# Why should oxygen dissolved in silica follow $p^{1/6}$, and does the exponent identify the migrating species?

I am modelling the dry oxidation of silicon at 900 °C, with O₂ pressures from 1 to 20 atm. If the oxidant dissolves in the oxide as molecules, I expect Henry's law, with the concentration proportional to the pressure. If it dissolves as $\mathrm{O^{2-}}$ with compensating holes, the concentration is supposed to go as $p^{1/6}$. I can see a square root coming from splitting the molecule, but where does the remaining factor of 3 come from?

Is there a general rule for a species with $n$ oxygen atoms and $z$ negative charges? I would like to see it derived in two ways that do not lean on each other, with the assumptions of each. And would a measured exponent tell me which species is moving?

## Answer

The factor of 3 counts particles. Each oxygen atom taken from the gas becomes one ion and two holes, and charge neutrality makes their concentrations rise together. For a dilute species whose charge is balanced by its own holes, the general rule is

$$c\propto p^{\,m_0},\qquad m_0=\frac{n}{2(1+z)}. \tag{1}$$

The exponent determines the ratio $n/(1+z)$, so it identifies the species among candidates for which this ratio differs. The first derivation below minimises a free energy, and the second solves rate equations.

### Conventions

The temperature $T$ is fixed, $k$ is Boltzmann's constant and $q>0$ is the elementary charge. The gas is ideal, with O₂ partial pressure $p$ and a fixed reference pressure $p^\circ$.

The dissolved species $X=\mathrm{O}_n^{z-}$ consists of $n\ge1$ oxygen atoms added to the oxide network. It carries the charge $-zq$ relative to that network, with $z\ge0$ an integer. Its extra electrons are taken from the network, where each leaves a hole of charge $+q$. The net reaction is

$$\tfrac n2\,\mathrm{O_2(gas)}\rightleftharpoons X+z\,\mathrm{h^+}.$$

Write $c$ and $h$ for the number concentrations of $X$ and of holes. When these two are the sole charges present, a neutral oxide has

$$h=zc. \tag{2}$$

The pressure exponent is the logarithmic slope $m=\partial\ln c/\partial\ln p$ at fixed $T$. For $z=0$, drop all hole terms and read $z^z$ as 1.

### Route 1: count configurations and minimise the free energy

**The quantity to minimise.** Take a fixed volume $V$ of oxide in contact with the gas. The gas acts as a reservoir of molecules with chemical potential

$$\mu=\mu^\circ+kT\ln(p/p^\circ),$$

where $\mu^\circ$ depends on temperature and not on pressure. Making $N$ particles of $X$ removes $nN/2$ molecules from the reservoir. Equilibrium at fixed $T$, $V$ and $\mu$ is therefore the minimum of

$$\Omega=F-\tfrac n2N\mu,$$

where $F$ is the Helmholtz free energy of the oxide, counted from the state with $N=0$. By (2) the number of holes is $zN$, so $N$ is the single variable.

**The free energy.** Let the volume contain $M=N_sV$ sites for $X$ and $L=N_hV$ states for holes, each of which is empty or singly occupied. Let one particle of $X$ on a given site add the free energy $f_X$, and one hole in a given state add $f_h$. These include local vibrational contributions and are taken to be independent of $N$ and $p$. A uniform electrostatic potential $\phi$ adds $-zq\phi$ for the ion and $+zq\phi$ for its holes, so it cancels.

The ions and holes are placed independently, which gives

$$W=\binom{M}{N}\binom{L}{zN}$$

arrangements of equal free energy. With the configurational entropy $k\ln W$,

$$\Omega=N\left(f_X+zf_h-\tfrac n2\mu\right)-kT\ln W. \tag{3}$$

**The minimum.** For large numbers, Stirling's formula gives

$$\ln\binom MN=M\ln M-N\ln N-(M-N)\ln(M-N),$$

whose derivative with respect to $N$ is $\ln[(M-N)/N]$. The hole factor has the same form with $zN$ in place of $N$, so the chain rule supplies a factor $z$. Introduce the occupied fractions and the standard free energy of the reaction,

$$\theta=\frac{c}{N_s},\qquad \eta=\frac{zc}{N_h},\qquad \Delta=f_X+zf_h-\tfrac n2\mu^\circ.$$

Differentiating (3) once and then again gives

$$\frac1{kT}\frac{d\Omega}{dN}=\frac{\Delta}{kT}-\frac n2\ln\frac p{p^\circ}+\ln\frac{\theta}{1-\theta}+z\ln\frac{\eta}{1-\eta},$$

$$\frac1{kT}\frac{d^2\Omega}{dN^2}=\frac1N\left(\frac1{1-\theta}+\frac z{1-\eta}\right).$$

The second derivative is positive. The first runs from $-\infty$ at $N\to0$ to $+\infty$ when either set of places fills. Hence there is one minimum, and it lies where

$$\frac{\theta}{1-\theta}\left(\frac{\eta}{1-\eta}\right)^{z}=e^{-\Delta/kT}\left(\frac p{p^\circ}\right)^{n/2}. \tag{4}$$

**The exponent.** Both $\theta$ and $\eta$ are proportional to $c$, so $d\ln\theta=d\ln\eta=d\ln c$. Taking the logarithm of (4) and differentiating with respect to $\ln p$ gives

$$m=\frac n2\left(\frac1{1-\theta}+\frac z{1-\eta}\right)^{-1}. \tag{5}$$

In the dilute limit $\theta,\eta\to0$ the bracket equals $1+z$, and (5) becomes (1). In the same limit (4) reads $\theta\eta^z=e^{-\Delta/kT}(p/p^\circ)^{n/2}$, with the solution

$$c=\left(\frac{N_sN_h^{\,z}}{z^z}\,e^{-\Delta/kT}\right)^{1/(1+z)}\left(\frac p{p^\circ}\right)^{n/[2(1+z)]}. \tag{6}$$

Equation (5) also bounds the effect of finite filling. If neither occupied fraction exceeds some $\delta<1$, the bracket lies between $1+z$ and $(1+z)/(1-\delta)$, so

$$(1-\delta)\,m_0\le m\le m_0. \tag{7}$$

On this route the origin of the denominator is entropy. Raising $\ln p$ by one unit raises the chemical potential of the supplied oxygen by $nkT/2$ per reaction. That rise is matched by $1+z$ equal increases of a term $kT\ln(\text{concentration})$, one for the ion and one for each hole.

### Route 2: solve the rate equations

This route starts afresh from a mechanism and uses no entropy or chemical potential.

**The steps.** Let the gas dissociate into a neutral atomic precursor $\mathrm O^*$ of concentration $a$. Let $n$ precursor atoms form the neutral dissolved species $X_0$. Let that species acquire its electrons one at a time, emitting a hole at each step. Write $X_j$ for the state of charge $-jq$ and $c_j$ for its concentration, with $j=0,\dots,z$.

Each step proceeds at a rate proportional to the product of the concentrations of its reactants. The arrival rate of an ideal gas at fixed temperature is proportional to $p$. All concentrations are uniform, and all rates are counted per volume of oxide, with geometrical factors absorbed into positive rate constants.

| Step | Net forward rate |
|---|---|
| $\mathrm{O_2}\rightleftharpoons2\,\mathrm O^*$ | $r_g=k_ap-k_da^2$ |
| $n\,\mathrm O^*\rightleftharpoons X_0$ | $r_0=k_fa^n-k_rc_0$ |
| $X_{j-1}\rightleftharpoons X_j+\mathrm h^+$, for $j=1,\dots,z$ | $r_j=g_jc_{j-1}-b_jc_jh$ |

Here $g_j$ is the rate constant for hole emission and $b_j$ that for hole capture. With the convention $r_{z+1}=0$, the balance equations are

$$\frac{da}{dt}=2r_g-nr_0,\qquad \frac{dc_j}{dt}=r_j-r_{j+1},\qquad \frac{dh}{dt}=\sum_{j=1}^zr_j. \tag{8}$$

**A conserved quantity.** Multiply the equation for $c_j$ by $j$ and sum. Each $r_j$ with $j\ge1$ appears with the coefficient $j-(j-1)=1$, so

$$\frac{d}{dt}\sum_jjc_j=\sum_{j=1}^zr_j=\frac{dh}{dt}.$$

An oxide that starts with no holes and no ions therefore keeps

$$h=\sum_jjc_j \tag{9}$$

at all later times.

**The stationary state.** Set the time derivatives in (8) to zero. The equation for $c_z$ gives $r_z=0$. The equation for $c_{z-1}$ then gives $r_{z-1}=0$, and so on down to $r_0=0$. Finally the equation for $a$ gives $r_g=0$. Every step is thus separately balanced, as a consequence of the chain having a closed end.

The first two rows of the table now give

$$a=\left(\frac{k_ap}{k_d}\right)^{1/2},\qquad c_0=Ap^{n/2},\qquad A=\frac{k_f}{k_r}\left(\frac{k_a}{k_d}\right)^{n/2}.$$

For $z=0$ this is already (1). For $z\ge1$, define the concentrations $H_j=g_j/b_j$. The third row gives $c_j/c_{j-1}=H_j/h$, and multiplying these ratios yields

$$c_j=\frac{K_jAp^{n/2}}{h^j},\qquad K_j=H_1H_2\cdots H_j,\qquad K_0=1. \tag{10}$$

Insert (10) into (9). The left side increases from zero with $h$, while the right side decreases from infinity to zero. There is therefore one positive solution for $h$, and one stationary state, at each pressure.

**One dominant charge state.** Suppose that emission outruns capture at every step, so that $h\ll H_j$ for all $j$. Then $c_{j-1}/c_j=h/H_j\to0$, and the dissolved oxygen collects in the last state, $c=c_z$. Equation (9) reduces to $h=zc$, and (10) becomes $c\,(zc)^z=K_zAp^{n/2}$. Solving for $c$,

$$c=\left(\frac{K_zA}{z^z}\right)^{1/(1+z)}p^{\,n/[2(1+z)]}. \tag{11}$$

This is (1) again. On this route the origin of the denominator is recapture: a higher pressure makes more ions, these make more holes, and the holes push the ions back towards the neutral state. For $\mathrm{O^{2-}}$ the neutral atoms increase as $p^{1/2}$, the holes increase as $p^{1/6}$, and the ratio $c_2/c_0\propto h^{-2}$ falls as $p^{-1/3}$. The product $p^{1/2}p^{-1/3}$ is $p^{1/6}$.

**Several charge states.** The slope can also be found without taking that limit. Let $C=\sum_jc_j$ be the total dissolved concentration, excluding the precursor, and let $\langle\cdot\rangle$ be an average with weights $c_j/C$. With $y=d\ln h/d\ln p$, equation (10) gives

$$\frac{d\ln c_j}{d\ln p}=\frac n2-jy.$$

Differentiating (9) and dividing by $C$ gives $\langle j\rangle y=\tfrac n2\langle j\rangle-\langle j^2\rangle y$, which fixes $y$. The slope of the total is $n/2-\langle j\rangle y$, so

$$\frac{d\ln C}{d\ln p}=\frac n2\left(1-\frac{\langle j\rangle^2}{\langle j\rangle+\langle j^2\rangle}\right). \tag{12}$$

When all the weight is at $j=z$, the bracket is $1-z/(1+z)=1/(1+z)$, as required. In general $\langle j^2\rangle\ge\langle j\rangle^2$, so the slope is at least $n/[2(1+\langle j\rangle)]$. Since $\langle j\rangle\le z$, an admixture of lower charge states raises the slope above $m_0$.

**Comparison of the two results.** Equations (6) and (11) have the same exponent whatever the constants are. Their prefactors coincide as well when

$$K_zA\,(p^\circ)^{n/2}=N_sN_h^{\,z}\,e^{-\Delta/kT}, \tag{13}$$

which is the condition for the rate constants and the free energies to describe the same oxide.

### Your case: $\mathrm{O^{2-}}$ at 900 °C

With $n=1$ and $z=2$ the exponent is $1/6$. Going from 1 to 20 atm multiplies the concentration by 1.65, whatever the values of $\Delta$, $N_s$ and $N_h$ within the dilute limit.

At $T=$ 1173.15 K the thermal energy is $kT=$ 101 meV. Over your pressure range the chemical potential per oxygen atom in the gas rises by 151 meV. The ion and each of its two holes take up one third of this, or 50.5 meV.

For absolute concentrations, take a model oxide with the assumed parameters $N_s=$ 2 × 10²² cm⁻³, $N_h=$ 10²⁰ cm⁻³ and $\Delta=$ 3.2 eV at $p^\circ=$ 1 atm. Equation (6) gives the following values, which belong to this model.

| $p$ (atm) | $c$ (cm⁻³) | $h$ (cm⁻³) | $c(p)/c(p^\circ)$ |
|---|---|---|---|
| 1 | 9.64 × 10¹⁵ | 1.93 × 10¹⁶ | 1 |
| 5 | 1.26 × 10¹⁶ | 2.52 × 10¹⁶ | 1.31 |
| 10 | 1.41 × 10¹⁶ | 2.83 × 10¹⁶ | 1.47 |
| 20 | 1.59 × 10¹⁶ | 3.18 × 10¹⁶ | 1.65 |

The largest occupied fraction is that of the hole states at 20 atm, $\eta=$ 3.18 × 10⁻⁴. There (5) gives $m=$ 0.16663, against $m_0=$ 0.16667.

### What a measured exponent identifies

For the candidates with one or two atoms and up to two charges, (1) gives:

| Species | $n$ | $z$ | $m_0$ | Increase of $c$ from 1 to 20 atm |
|---|---|---|---|---|
| $\mathrm{O_2}$ | 2 | 0 | 1 | 20 |
| $\mathrm{O}$ | 1 | 0 | 1/2 | 4.47 |
| $\mathrm{O_2^-}$ | 2 | 1 | 1/2 | 4.47 |
| $\mathrm{O_2^{2-}}$ | 2 | 2 | 1/3 | 2.71 |
| $\mathrm{O^-}$ | 1 | 1 | 1/4 | 2.11 |
| $\mathrm{O^{2-}}$ | 1 | 2 | 1/6 | 1.65 |

Within this list an exponent of $1/6$ singles out $\mathrm{O^{2-}}$, whereas $1/2$ leaves $\mathrm O$ and $\mathrm{O_2^-}$ undistinguished.

To connect this concentration with migration, let both carriers move along the depth $x$ with constant diffusivities $D_X$ and $D_h$ and obey the Einstein relation. In an electric field $E$, with $u=qE/kT$ and a prime for $d/dx$, the fluxes are

$$J_X=-D_X(c'+zcu),\qquad J_h=-D_h(h'-hu).$$

Local neutrality, $h=zc$, and zero electric current, $J_h=zJ_X$, give

$$u=\frac{D_h-D_X}{D_h+zD_X}\frac{c'}{c},\qquad J_X=-D_{\rm eff}\,c',\qquad D_{\rm eff}=\frac{(1+z)D_XD_h}{D_h+zD_X}.$$

Assume quasi-steady diffusion through a film of thickness $\ell$, with the outer face at the equilibrium concentration $c$ and the concentration at the silicon set to zero. Then $J_X=D_{\rm eff}c/\ell$. If the film holds $N_{\rm ox}$ SiO₂ units per volume, each needing two oxygen atoms, it grows as $d\ell/dt=nJ_X/(2N_{\rm ox})$. Hence

$$\ell^2=\ell_0^2+Bt,\qquad B=\frac{nD_{\rm eff}\,c}{N_{\rm ox}},$$

where $\ell_0$ is the initial thickness. For diffusivities and $N_{\rm ox}$ independent of pressure, the parabolic rate constant $B$ has the same exponent as $c$.

### What Route 1 assumes

1. **Equilibrium.** The oxide exchanges oxygen with the gas until $\Omega$ is at its minimum. No mechanism or rate enters, so the result is independent of how the molecule is split or charged.
2. **Additive free energies.** The quantities $f_X$ and $f_h$ depend neither on concentration nor on pressure. This excludes interactions between the dissolved particles and pressure work on the oxide.
3. **Separate, independently placed holes.** The number of arrangements is a product of two factors. If the holes were bound to the ion, the hole factor would be absent and the complex would count as a neutral species, with exponent $n/2$.
4. **A single species in a single charge state.** This was built into (3) by using one variable $N$.
5. **Large numbers and low filling.** The first permits Stirling's formula. The second turns (5) into (1), with the error bounded by (7).

### What Route 2 assumes

1. **Mass-action rates.** The rate constants are independent of pressure and concentration, and no rate contains a factor for blocked sites. This is where dilution enters the second route.
2. **A uniform stationary state of a closed chain.** No step consumes oxygen at the end of the chain, and no parallel path joins two of its states. Detailed balance then followed from (8). With a parallel path, stationarity would fix the sum of two rates, and the vanishing of each would be an additional premise.
3. **An initially uncharged oxide.** The rate equations conserve charge, and the initial condition sets that charge to zero in (9).
4. **Dominance of the last charge state.** Equation (11) takes the dissolved oxygen to be in the last charge state, which $h\ll H_j$ at every step ensures. When several charge states share it, (12) applies.

To see the last premise at work, give the model oxide the assumed values $H_1=$ 10¹⁹ cm⁻³ and $H_2=$ 10¹⁷ cm⁻³, and fix $A$ by (13). Solving (9) and (10) shows that $\mathrm{O^-}$ then makes up 16.6 % of the dissolved oxygen at 1 atm and 25.0 % at 20 atm. The slope (12) rises from 0.185 to 0.194 over that range, and both values lie above $1/6$.

### What both routes assume

Both use an ideal gas at fixed temperature, through $\mu$ in one case and through the arrival rate in the other. Both also make two assumptions about charge.

**The region considered is neutral.** In a potential $\phi$ measured from the neutral interior, the dilute concentrations acquire Boltzmann factors and become $c\,e^{zq\phi/kT}$ and $zc\,e^{-q\phi/kT}$. To first order in $\phi$, the charge density is $-z(1+z)q^2c\,\phi/kT$. Poisson's equation, with relative permittivity $\varepsilon_r$ and vacuum permittivity $\varepsilon_0$, becomes $\phi''=\phi/\lambda^2$, where

$$\lambda=\sqrt{\frac{\varepsilon_r\varepsilon_0kT}{z(1+z)q^2c}}.$$

A small potential imposed at a boundary thus decays over the length $\lambda$, and (2) describes the interior of a film much thicker than this. With an assumed $\varepsilon_r=$ 4, the model oxide has $\lambda=$ 19.7 nm at 1 atm and 15.3 nm at 20 atm.

**No other charges take part.** Suppose instead that the oxide also contains a fixed concentration $N_F$ of singly negative centres, each of which has contributed a hole. Neutrality becomes $h=zc+N_F$. The relation $ch^z\propto p^{n/2}$ from (10) is unchanged, because its derivation did not use neutrality. Now $d\ln h=s\,d\ln c$, where $s=zc/h$ is the share of the holes supplied by the oxygen. Therefore

$$m=\frac{n}{2(1+zs)}. \tag{14}$$

For $\mathrm{O^{2-}}$ this runs from $1/6$ at $s=1$ to $1/2$ at $s=0$. Give the model oxide of the concentration table an assumed $N_F=$ 2 × 10¹⁶ cm⁻³. The share $s$ then goes from 0.303 at 1 atm to 0.500 at 20 atm, and the slope of $\ln c$ against $\ln p$ between those end points is 0.278. That is closer to the $1/4$ of $\mathrm{O^-}$ than to $1/6$, although the species is still $\mathrm{O^{2-}}$. Reading a species from the table of exponents therefore requires the premise $s=1$.

The plot below shows the exponent of $\mathrm{O^{2-}}$ in the model oxide at 900 °C as $N_F$ is varied, both as the local slope (14) at 1 and 20 atm and as the slope between these two pressures. All three curves rise from $1/6$ towards $1/2$ as the fixed centres take over the supply of holes. On the way they cross the value $1/4$ expected for $\mathrm{O^-}$, with no change in the dissolved species.

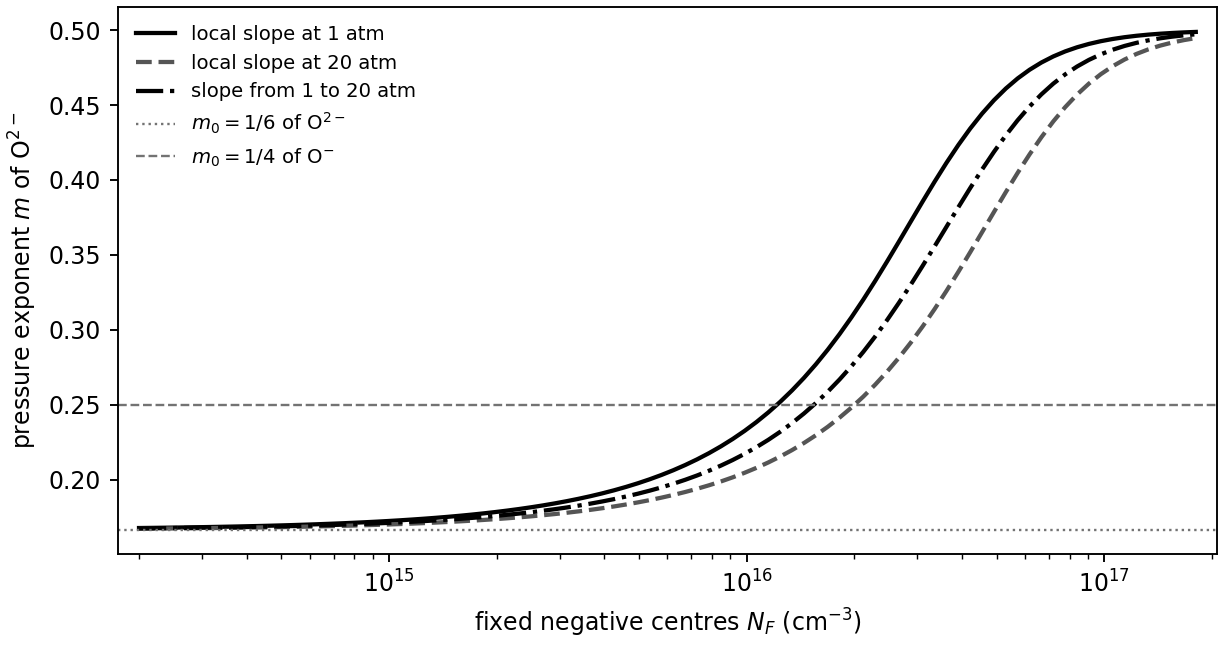

Equation (14) also separates the two candidates that share the exponent $1/2$. When the fixed centres supply the holes, $s\to0$ and the exponent tends to $m_F=n/2$, which is $1/2$ for $\mathrm O$ and 1 for $\mathrm{O_2^-}$. If the same species dominates in both limits, the two exponents determine its size and its charge:

$$n=2m_F,\qquad z=\frac{m_F}{m_0}-1.$$

For $m_F=1/2$ and $m_0=1/6$ these give $n=1$ and $z=2$, the doubly charged oxygen atom.